# Electron supply to a positive trench floor: the neglected entry speed

A positive floor draws electrons down a deep trench and shortens the time in which their sideways thermal motion can carry them into a wall. For a slit of depth $d$ and width $w$, with aspect ratio $\alpha=d/w$, the resulting supply to the floor centre is

$$R_0=\operatorname{erf}(x_0),\qquad x_0=\frac{1}{4\alpha}\sqrt{\frac{V}{T_e}} .$$

Here $R$ denotes the electron flux density at the floor centre divided by the flux density entering the mouth, and $R_0$ is its value when $V\gg T_e$. The assumption examined below is that an electron's axial speed at the mouth can be ignored, so that every electron takes the same time to reach the floor.

## Model and conventions

- The slit is infinitely long in its third direction. The potential rises linearly from zero at the mouth to $V>0$ at the floor, and there is no transverse field.
- Electrons enter uniformly across the mouth with a half-Maxwellian velocity distribution. The temperature $T_e$ is in volts, so the thermal energy is $eT_e$, where $e>0$ is the elementary charge.
- Electrons do not collide inside the slit, and the walls absorb every electron that hits them.

The setting is a model dielectric slit with $\alpha=$ 20, $T_e=$ 4 V and $V=$ 2000 V.

## Where the assumption enters

Let an electron of mass $m$ enter with axial speed $v_0$ and transverse velocity $v_x$. Its axial acceleration is $a=eV/(md)$. Solving $d=v_0t+at^2/2$ for the positive flight time gives

$$t=\frac{2d}{v_0+\sqrt{v_0^2+\frac{2e}{m}V}} .$$

During this time the electron moves sideways by $v_xt$. To land at the floor centre it must have started a distance $|v_x|t$ from the centre of the mouth, so it arrives only if $|v_x|t<w/2$. Its sideways motion is steady, so an electron that starts inside the mouth and ends at the centre touches no wall on the way.

Now measure speeds in units of $v_T=\sqrt{2eT_e/m}$ and set $u=v_0/v_T$. The condition becomes $|v_x|/v_T<b(u)$, with

$$b(u)=\frac{w}{2tv_T}=\frac{u+\sqrt{u^2+V/T_e}}{4\alpha} .$$

The transverse velocity is Maxwellian, so the fraction that satisfies this condition is

$$\frac{1}{\sqrt\pi}\int_{-b}^{b}e^{-y^2}\,dy=\operatorname{erf}(b).$$

Fast electrons cross the mouth more often than slow ones. The distribution of $u$ in the entering flux is therefore $2u\,e^{-u^2}$, which integrates to one. Averaging over it gives

$$R=\int_0^\infty 2u\,e^{-u^2}\,\operatorname{erf}\!\left[\frac{u+\sqrt{u^2+V/T_e}}{4\alpha}\right]du .$$

This expression holds for any $V\ge 0$ within the model. The assumption $V\gg T_e$ enters at the next step: setting $u=0$ inside the error function gives every electron the same flight time and returns $R_0$.

At $V=0$ the integral gives $R=1/\sqrt{1+4\alpha^2}$. This is the sine of the half-angle that the mouth subtends at the floor centre, as straight-line flight requires.

## The first correction

Define $\varepsilon=\sqrt{T_e/V}$ and keep $x_0$ fixed while $\varepsilon$ becomes small. The argument of the error function is then

$$b(u)=x_0\left(\varepsilon u+\sqrt{1+\varepsilon^2u^2}\right)=x_0\left(1+\varepsilon u+\tfrac12\varepsilon^2u^2+\dots\right).$$

The entry speed appears at first order in $\varepsilon$. The derivative of $\operatorname{erf}(x)$ is $2e^{-x^2}/\sqrt\pi$, so

$$\operatorname{erf}[b(u)]=\operatorname{erf}(x_0)+\frac{2}{\sqrt\pi}\,e^{-x_0^2}\,x_0\varepsilon u+\dots$$

The flux-weighted mean of $u$ is

$$\langle u\rangle=\int_0^\infty 2u^2e^{-u^2}\,du=\frac{\sqrt\pi}{2}.$$

Since $x_0\varepsilon=1/(4\alpha)$, the numerical factors cancel and leave

$$\boxed{R\simeq\operatorname{erf}(x_0)+\frac{e^{-x_0^2}}{4\alpha}}$$

The correction is positive: an electron that enters with some axial speed spends less time in the slit and drifts less far sideways.

Its relative size has a simple bound. The integrand $e^{-y^2}$ falls as $y$ rises from zero to $x_0$, so $\operatorname{erf}(x_0)\ge 2x_0e^{-x_0^2}/\sqrt\pi$. Hence

$$\frac{e^{-x_0^2}/(4\alpha)}{\operatorname{erf}(x_0)}\le\frac{\sqrt\pi}{2}\sqrt{\frac{T_e}{V}} .$$

The error thus scales with the square root of $T_e/V$ when $x_0$ is small, and not with $T_e/V$ itself.

## Size in the deep slit

The voltage ratio is $V/T_e=$ 500, which gives $x_0=$ 0.280. The uncorrected supply is $R_0=$ 0.307, and the first correction adds 0.0116. That is 3.76 % of $R_0$, whereas $T_e/V$ is 0.200 %.

The second-order term tests whether the expansion can be trusted here. Collecting the terms in $\varepsilon^2$ and using $\langle u^2\rangle=1$ gives

$$\Delta_2=\frac{2}{\sqrt\pi}\,x_0e^{-x_0^2}\left(\frac12-x_0^2\right)\frac{T_e}{V} .$$

In this setting $\Delta_2=$ 2.46 × 10⁻⁴, or 2.13 % of the first correction. Numerical integration of the full expression gives $R=$ 0.3192, against 0.3189 from the boxed formula.

The same comparison at three floor voltages, with $\alpha$ and $T_e$ unchanged, is:

| $V$ (V) | $R_0$ | First correction | Corrected $R$ | Full integral |
|---:|---:|---:|---:|---:|
| 200 | 0.09948 | 0.0124 | 0.1119 | 0.1128 |
| 2000 | 0.3074 | 0.0116 | 0.3189 | 0.3192 |
| 20000 | 0.7887 | 0.00572 | 0.7944 | 0.7944 |

From the first row to the last, the correction falls from 12.5 % to 0.726 % of $R_0$.

The supply $R$ to the floor centre is plotted against the floor voltage on logarithmic axes, with $\alpha=$ 20 and $T_e=$ 4 V held fixed. Towards low voltage $R_0$ keeps falling, while the full integral levels off towards its straight-line value at $V=0$ and the corrected formula runs between the two. Towards high voltage the three curves merge.

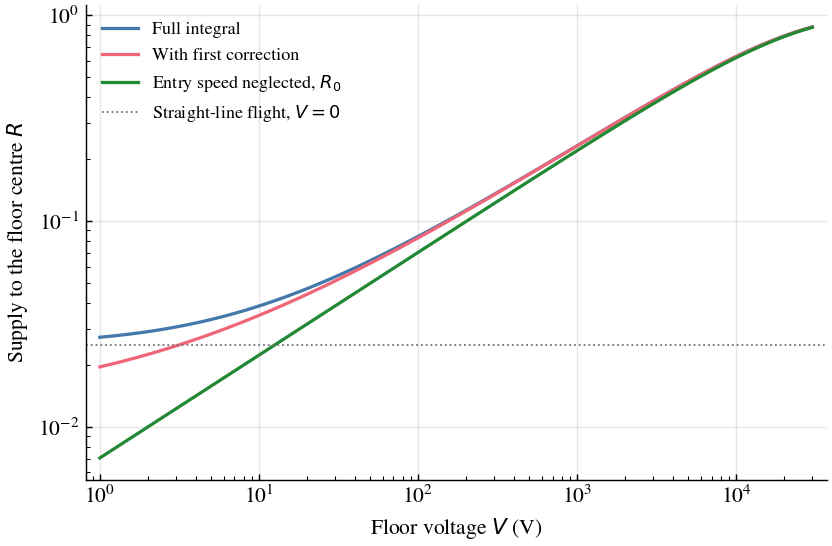

## What the entry speed is worth in volts

The correction can also be expressed as the extra floor voltage $\delta V$ that would raise $R_0$ by the same amount. To first order,

$$\frac{dR_0}{dV}\,\delta V=\frac{e^{-x_0^2}}{4\alpha},\qquad \frac{dR_0}{dV}=\frac{e^{-x_0^2}}{4\alpha\sqrt{\pi VT_e}},$$

and therefore

$$\delta V=\sqrt{\pi VT_e}.$$

For the slit considered here, $\delta V=$ 159 V, which is 39.6 times $T_e$. The mean axial energy of the entering electrons is just $eT_e$. The difference arises because sideways loss depends on flight time, and so on the mean axial speed $d/t$. This mean is half the sum of the entry and arrival speeds, so the entry speed contributes to it linearly, while energy depends on the square of the speed.

## Effect on the voltage scale for recovery

Without the correction, $x_0=1$ marks a recovery of $\operatorname{erf}(1)=$ 0.843 and requires

$$V_1=16\alpha^2T_e .$$

For the slit this is 25600 V. With the entry speed included, the same recovery is reached at a voltage lower by about

$$\sqrt{\pi V_1T_e}=4\sqrt\pi\,\alpha T_e,$$

which is 567 V, or 2.22 % of $V_1$. The relative reduction is $\sqrt\pi/(4\alpha)$, so it shrinks as the slit deepens at fixed width. The scale $16\alpha^2T_e$ therefore survives the correction, and at 2000 V the floor centre of this slit still receives less than half of the flux density entering the mouth.